Orbital-rotation derivatives in cubic time and the generalised Brillouin condition

1. Premises and notation

Atomic units are used: lengths are in bohr and energies in hartree. The results hold under four premises.

(P1) The N electrons have the Hamiltonian H = −½ Σ_k ∇_k² + V, where k labels the electrons and V is a real function of their positions.

(P2) There are M real orthonormal orbitals φ_p, each of definite spin. The first N are occupied (indices i, j), the other N_v = M − N are virtual (indices a, b), and p, q stand for either kind. The Slater matrix has the entries A_kj = φ_j(r_k). Its determinant is D, and Φ denotes this determinant as a state.

(P3) The trial function is Ψ = JΦ. The Jastrow factor is J = exp(U), where U is a real symmetric function of the positions that does not depend on the orbitals.

(P4) Each product of J with a determinant of N of the M orbitals lies in the domain of the self-adjoint operator H. Local formulas refer to configurations at which D ≠ 0, V is finite, and U and the orbitals are twice differentiable. The remaining configurations have measure zero for the spin assignment fixed below.

Since H does not act on spin, all assignments of spins to electrons that match the occupied orbitals contribute equally to a matrix element. One assignment is therefore fixed, an orbital counts as zero on an electron of the other spin, and integrals run over positions. The local energy is E_L = HΨ/Ψ. With the average ⟨f⟩ = ∫Ψ²f / ∫Ψ², the variational energy is E = ⟨Ψ|H|Ψ⟩/⟨Ψ|Ψ⟩ = ⟨E_L⟩.

An orbital rotation is defined by

φ_q(κ) = Σ_p φ_p [exp K]_pq,   K_pq = −K_qp = κ_pq for p > q,   (1)

where K connects orbitals of equal spin. Because K is antisymmetric, exp K is orthogonal and the orbitals stay orthonormal. Derivatives with respect to κ are taken at κ = 0, with the current orbitals as the reference. The operator Ê_pq replaces φ_q by φ_p in a determinant that contains φ_q, and gives zero otherwise.

At a given configuration, define

O_k = −½∇_k² − (∇_kU)·∇_k,   O = Σ_k O_k,
W = V − ½ Σ_k (∇_k²U + |∇_kU|²).   (2)

The N × N matrix B has the entries B_kj = (O_k φ_j)(r_k), and X = A⁻¹BA⁻¹. The N × N_v matrices A_v and B_v are built like A and B from the virtual orbitals: (A_v)_ka = φ_a(r_k) and (B_v)_ka = (O_k φ_a)(r_k).

2. Statement

Theorem 1 (trace formulas). The local energy is

E_L = W + OD/D = W + tr(A⁻¹B).   (3)

For a variation d of the orbitals at fixed positions and fixed U,

d ln|Ψ| = d ln|D| = tr(A⁻¹ dA),   (4)

dE_L = d(OD/D) = tr(A⁻¹ dB − X dA).   (5)

Theorem 2 (all rotations at once). Rotations among occupied orbitals, and rotations among virtual orbitals, leave Ψ unchanged; such pairs are called redundant. For the occupied–virtual pairs, form the N × N_v tables

T = A⁻¹A_v,   Z = A⁻¹B_v − XA_v = A⁻¹(B_v − BT).   (6)

Then

∂ ln|Ψ|/∂κ_ai = T_ia,   ∂E_L/∂κ_ai = Z_ia.   (7)

Given A, B, A_v and B_v, both tables cost O(N³ + N²N_v) operations per configuration. This is O(N³) when N_v = O(N).

Theorem 3 (generalised Brillouin condition). The energy gradient is

∂E/∂κ_pq = 2 ⟨Ψ|(H − E) J (Ê_pq − Ê_qp)|Φ⟩ / ⟨Ψ|Ψ⟩.   (8)

At orbitals that minimise E for the given J, therefore,

⟨Ψ|(H − E) J (Ê_pq − Ê_qp)|Φ⟩ = 0.   (9)

For redundant pairs (9) is an identity. For the non-redundant pairs it is a condition on the orbitals, and it states that a covariance vanishes, because

∂E/∂κ_ai = 2 ⟨(E_L − E) T_ia⟩.   (10)

3. Proof of Theorem 1

Step 1: the logarithmic derivative. Let C_kj be the cofactor of A_kj. Laplace expansion along row k and Cramer's rule give

D = Σ_j A_kj C_kj,   C_kj = D (A⁻¹)_jk.   (11)

The cofactors of row k contain no entry of that row, so ∂D/∂A_kj = C_kj. Summing over all entries,

dD/D = Σ_k Σ_j (A⁻¹)_jk dA_kj = tr(A⁻¹ dA).

By (P3), ln|Ψ| = U + ln|D| and dU = 0. This proves (4).

Step 2: removal of the Jastrow factor. The product rule gives

∇_k²(JD) = J [∇_k²D + 2(∇_kU)·∇_kD + (∇_k²U + |∇_kU|²) D].

Multiply by −½, sum over k, divide by JD and add V. The first two terms in the bracket give OD/D, and the rest combines with V to give W. Hence E_L = W + OD/D.

Step 3: the one-body operator as a trace. The position r_k enters row k of A and no other row, so the cofactors C_kj do not depend on it. The coefficient ∇_kU in O_k depends on all positions, but it multiplies after the differentiation and is not itself differentiated. Thus O_k acts on the expansion (11) as a one-body operator:

O_k D = Σ_j B_kj C_kj = D Σ_j (A⁻¹)_jk B_kj.

Summing over k gives OD/D = tr(A⁻¹B), which completes (3).

Step 4: variation of the trace. Differentiating A⁻¹A = 1 gives d(A⁻¹) = −A⁻¹ (dA) A⁻¹. The function W contains no orbital, so dW = 0 and

dE_L = tr(A⁻¹ dB) − tr(A⁻¹ (dA) A⁻¹B).

A trace is invariant under cyclic permutation of its factors. The last trace is therefore tr(A⁻¹BA⁻¹ dA) = tr(X dA), which proves (5). The matrices A⁻¹ and X do not depend on which variation is made, so one evaluation serves all parameters.

4. Proof of Theorem 2

Step 5: redundant pairs. If K mixes occupied orbitals among themselves, with occupied block K_o, then A becomes A exp(K_o). The determinant is multiplied by det exp(K_o) = exp(tr K_o) = 1, since an antisymmetric matrix has zero trace. If K mixes virtual orbitals among themselves, A does not change. In both cases Ψ is unchanged.

Step 6: occupied–virtual pairs. Expanding (1) to first order in K gives

∂φ_q/∂κ_pq = φ_p,   ∂φ_p/∂κ_pq = −φ_q,   (12)

and the other orbitals have zero derivative. For the pair (a, i), the orbital φ_a does not occur in A. The matrix ∂A/∂κ_ai therefore has column a of A_v as its column i, and zeros elsewhere. The operator O_k is linear and independent of the orbitals, so ∂B/∂κ_ai has column a of B_v as its column i, and zeros elsewhere.

For any N × N matrix Y it follows that

tr(Y ∂A/∂κ_ai) = Σ_k Y_ik (A_v)_ka = (YA_v)_ia,

and likewise tr(Y ∂B/∂κ_ai) = (YB_v)_ia. Taking Y = A⁻¹ in (4) gives T_ia. Taking Y = A⁻¹ and Y = X in the two terms of (5) gives (A⁻¹B_v − XA_v)_ia = Z_ia. This proves (7). The second form of Z in (6) follows from XA_v = A⁻¹B(A⁻¹A_v) = A⁻¹BT.

Step 7: operation count. Inverting A by Gaussian elimination takes O(N³) operations. Three matrix products then give both tables: A⁻¹ times A_v, B times T, and A⁻¹ times (B_v − BT). Each multiplies an N × N matrix by an N × N_v matrix and takes N²N_v multiplications. The total is O(N³ + N²N_v), which completes the proof.

To count the cost of building the input matrices, suppose that the orbitals are expanded in O(M) basis functions, each evaluated with its derivatives at fixed cost, and that U is a sum of one-electron and pair terms, each pair term of fixed cost and each one-electron term of cost O(N). Then all ∇_kU take O(N²) operations, and the NM orbital values with their gradients and Laplacians take O(NM²). For M = O(N) the whole evaluation is O(N³), although it delivers O(N²) derivatives of each kind.

5. Proof of Theorem 3

Step 8: derivative of the state. A determinant is linear in each column, so its derivative is the sum of the determinants in which one column is differentiated. By (12), a column φ_q, if present, turns into φ_p, and a column φ_p, if present, turns into −φ_q. Since J does not depend on κ,

∂Ψ/∂κ_pq = J (Ê_pq − Ê_qp) Φ.   (13)

The factor J stands to the left of the Ê operators because the rotation acts on the determinant and leaves J unchanged.

If p and q are both occupied, each replacement produces two equal columns and gives zero. If both are virtual, there is no column to replace. So (13) vanishes for redundant pairs, in agreement with Step 5. For a pair (a, i), Ê_iaΦ = 0 because φ_a is absent from Φ. With (7), the derivative is then

Ψ_ai ≡ ∂Ψ/∂κ_ai = J Ê_ai Φ = T_ia Ψ.   (14)

Step 9: derivative of the energy. The rotated Ψ is a linear combination of the finitely many functions named in (P4), with coefficients smooth in κ. Numerator and denominator of E are quadratic forms in these coefficients and can be differentiated term by term. Writing ∂ for ∂/∂κ_pq, the quotient rule gives

∂E = [⟨∂Ψ|H|Ψ⟩ + ⟨Ψ|H|∂Ψ⟩ − E (⟨∂Ψ|Ψ⟩ + ⟨Ψ|∂Ψ⟩)] / ⟨Ψ|Ψ⟩.

The functions are real and H is self-adjoint, so the terms are equal in pairs:

∂E = 2 ⟨Ψ|(H − E)|∂Ψ⟩ / ⟨Ψ|Ψ⟩.

Inserting (13) proves (8). Now let H − E act to the left, where it gives (E_L − E)Ψ, and insert (14). The numerator becomes 2∫Ψ²(E_L − E)T_ia, which proves (10). Since ⟨E_L⟩ = E, the average in (10) is the covariance of E_L and T_ia.

Step 10: the optimum. The rotations form a compact group. On it E is continuous, because J > 0 keeps ⟨Ψ|Ψ⟩ positive, so E attains a minimum. Take the minimising orbitals as the reference in (1). Then κ = 0 minimises a smooth function of unconstrained parameters, every derivative (8) vanishes, and (9) follows. Conversely, (9) makes E stationary; Section 7 contains a solution of (9) that is not a minimum.

6. Consequences

Brillouin's theorem. For J = 1, orthonormality of the orbitals gives ⟨Φ|Ê_ai|Φ⟩ = 0. The term with E drops out of (9), leaving ⟨Φ|H Ê_ai|Φ⟩ = 0: the Hartree–Fock determinant has no Hamiltonian matrix element with its single excitations.

The overlap term. For general J, (14) gives ⟨Ψ|Ψ_ai⟩/⟨Ψ|Ψ⟩ = ⟨T_ia⟩, which need not vanish. Condition (9) then reads

⟨Ψ|H|Ψ_ai⟩ / ⟨Ψ|Ψ⟩ = E ⟨T_ia⟩.   (15)

Thus H does not couple Ψ to the functions Ψ_ai − ⟨T_ia⟩Ψ, which are orthogonal to Ψ. Equivalently, the optimal Ψ is an eigenvector, with eigenvalue E, of H projected on the space spanned by Ψ and all Ψ_ai.

The role of Z. Differentiating HΨ = E_LΨ gives HΨ_bj = (Z_jb + E_L T_jb)Ψ. Multiplying by Ψ_ai = T_iaΨ and integrating,

⟨Ψ_ai|H|Ψ_bj⟩ / ⟨Ψ|Ψ⟩ = ⟨T_ia (Z_jb + E_L T_jb)⟩.

The two tables and E_L therefore supply the projected Hamiltonian as an average over Ψ². Multiplying by Ψ instead, and using ⟨Ψ|H|Ψ_bj⟩ = ⟨Ψ|Ψ⟩⟨E_L T_jb⟩, shows that ⟨Z_jb⟩ = 0 for any orbitals, optimal or not.

7. Illustration: H₂ with two orbitals and one angle

The model. Two fixed protons lie on the z axis at z = −ℓ/2 and z = +ℓ/2, with ℓ = 3 bohr. The potential V contains all Coulomb terms, including 1/ℓ. The protons carry normalised Gaussians γ_L and γ_R, each proportional to exp(−α|x|²), where x is the displacement from the proton. The Jastrow factor is J = 1 − η exp(−βr₁₂²). The values α = 0.3 bohr⁻², β = 0.1 bohr⁻² and η = 0.3 are assumed, and all numbers below belong to this model.

The Gaussians have the overlap s = exp(−αℓ²/2) = 0.259. The two orthonormal spatial orbitals are

σ_g = (γ_L + γ_R)/√(2 + 2s),   σ_u = (γ_L − γ_R)/√(2 − 2s).

One angle θ rotates them in opposite senses for the two spins. The occupied orbitals φ and virtual orbitals χ are

φ↑ = σ_g cos θ + σ_u sin θ,   χ↑ = −σ_g sin θ + σ_u cos θ,
φ↓ = σ_g cos θ − σ_u sin θ,   χ↓ = −σ_g sin θ − σ_u cos θ,

and Ψ = J φ↑(r₁) φ↓(r₂). For each spin dφ/dθ = χ, so d/dθ is the sum of the two non-redundant rotation derivatives. Write T_θ and Z_θ for the corresponding sums of table entries.

Inversion through the midpoint, followed by exchange of r₁ and r₂, leaves H and Ψ unchanged and interchanges the two derivative functions (14). The two conditions (9) are therefore equal, and they reduce to the single equation

Γ(θ) ≡ ⟨Ψ|(H − E)|dΨ/dθ⟩ / ⟨Ψ|Ψ⟩ = ½ dE/dθ = 0.

The integrals. With e_z the unit vector along the axis, Ψ is, up to a constant, a combination Σ_m y_m G_m of the eight functions

G = exp(−α|r₁ − P e_z|² − α|r₂ − Q e_z|² − λr₁₂²).

Here λ takes the values 0, β, and P and Q each take the values −ℓ/2, +ℓ/2. In the order λ, P, Q the coefficients form the Kronecker product

y = (1, −η) ⊗ (c₊, c₋) ⊗ (c₋, c₊),   c± = cos θ/√(2 + 2s) ± sin θ/√(2 − 2s).

In the coordinates r_c = (r₁ + r₂)/2 and r = r₁ − r₂, which have unit Jacobian, completing the square gives

G = w exp(−2α|r_c − ξ e_z|² − μ|r − ρ e_z|²),
ξ = (P + Q)/2,   μ = α/2 + λ,   ρ = α(P − Q)/(2μ),   w = exp[−αλ(P − Q)²/(2μ)].

A product G_mG_n is a Gaussian in r_c, with exponent 4α and centre ξ_mn = (ξ_m + ξ_n)/2, times a Gaussian in r, with exponent τ = μ_m + μ_n and centre ρ_mn = (μ_mρ_m + μ_nρ_n)/τ. Put ν = μ_mμ_n/τ, Δξ = ξ_m − ξ_n and Δρ = ρ_m − ρ_n. The overlap is

S_mn = w_m w_n [π²/(4ατ)]^(3/2) exp(−αΔξ² − νΔρ²).

The kinetic operator is −¼∇_c² − ∇_r², and its matrix element follows by differentiating the overlap with respect to the centres. The positions r_c ± r/2 of the electrons have Gaussian distributions whose exponent ω obeys 1/ω = 1/(4α) + 1/(4τ), since variances add. By Gauss's law, the mean inverse distance from a point at distance |z| from the centre of a Gaussian of exponent τ is f(τ, z) = erf(|z|√τ)/|z|, with the limit 2√(τ/π) at z = 0. Hence

H_mn/S_mn = (α/2)(3 − 2αΔξ²) + 2ν(3 − 2νΔρ²) + f(τ, ρ_mn) + 1/ℓ − Σ f(ω, ξ_mn ± ρ_mn/2 ± ℓ/2),

where the sum covers the four sign combinations. With these matrices H and S, and y′ = dy/dθ,

E = yᵀHy / yᵀSy,   ⟨T_θ⟩ = yᵀSy′ / yᵀSy,   Γ = yᵀ(H − ES)y′ / yᵀSy.

The optimum. Reversing the sign of θ amounts to exchanging r₁ and r₂. The energy and the norm are thus even in θ, and Γ and ⟨T_θ⟩ vanish at θ = 0. Solving Γ = 0 for a positive angle gives θ* = 17.20°. The same calculation with η = 0 gives the Hartree–Fock angle θ₀ = 25.23°, at which the bare determinant has the energy -0.87729 hartree. With the Jastrow factor included, and derivatives taken per radian, the values are:

Angle | E (hartree) | Γ (hartree) | ⟨T_θ⟩
0 | -0.88180 | 0 | 0
θ* | -0.88564 | 0 | 0.123
θ₀ | -0.88151 | 0.0333 | 0.129

The point θ = 0 satisfies (9) but is a maximum along θ, whereas θ* is a minimum. The Hartree–Fock angle violates (9) once J is present, and rotating from θ₀ to θ* lowers the energy by 4.13 millihartree. At θ* the element ⟨Ψ|H|dΨ/dθ⟩/⟨Ψ|Ψ⟩ equals −0.109 hartree. It is not zero, and it equals E⟨T_θ⟩, as (15) requires.

The energy E(θ) with the Jastrow factor (η = 0.3) is compared in the figure with that of the bare determinant (η = 0), at the same ℓ, α and β. Both curves are even in θ, with a local maximum at θ = 0 between two minima, but the Jastrow factor makes the wells shallower and moves the minimum at positive angle inward, from θ₀ = 25.23° to θ* = 17.20°. At θ₀, where the bare curve is flat, the curve with J already rises with the slope 2Γ = 0.0665 hartree per radian.

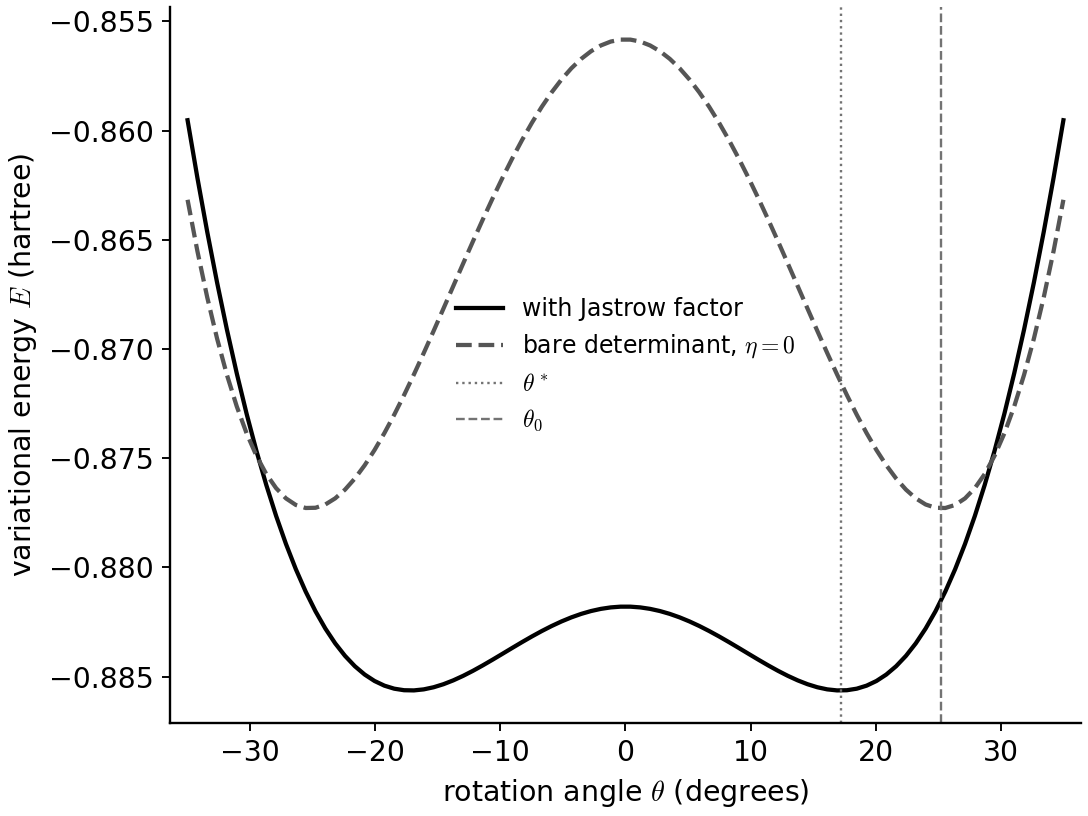

The tables at one configuration. Take θ = θ*, r₁ = (1, 0, −1) and r₂ = (0, 1, 2) in bohr. The matrices A, B, A_v and B_v are diagonal, with one entry for each spin, so (6) gives

T_θ = Σ_k χ/φ,   Z_θ = Σ_k [(O_kχ)/φ − (O_kφ)χ/φ²],

where each term uses the orbitals of electron k at r_k. The entries follow from

O_kγ = [3α − 2α²|x|² + 2α x·∇_kU] γ,
∇₁U = −∇₂U = 2βη exp(−βr₁₂²) (r₁ − r₂)/J.

The results are T_θ = 1.1538 and Z_θ = 0.28002 hartree. Direct differentiation of ln|Ψ| and of HΨ/Ψ with respect to θ gives 1.1538 and 0.28002 hartree, in agreement with (7).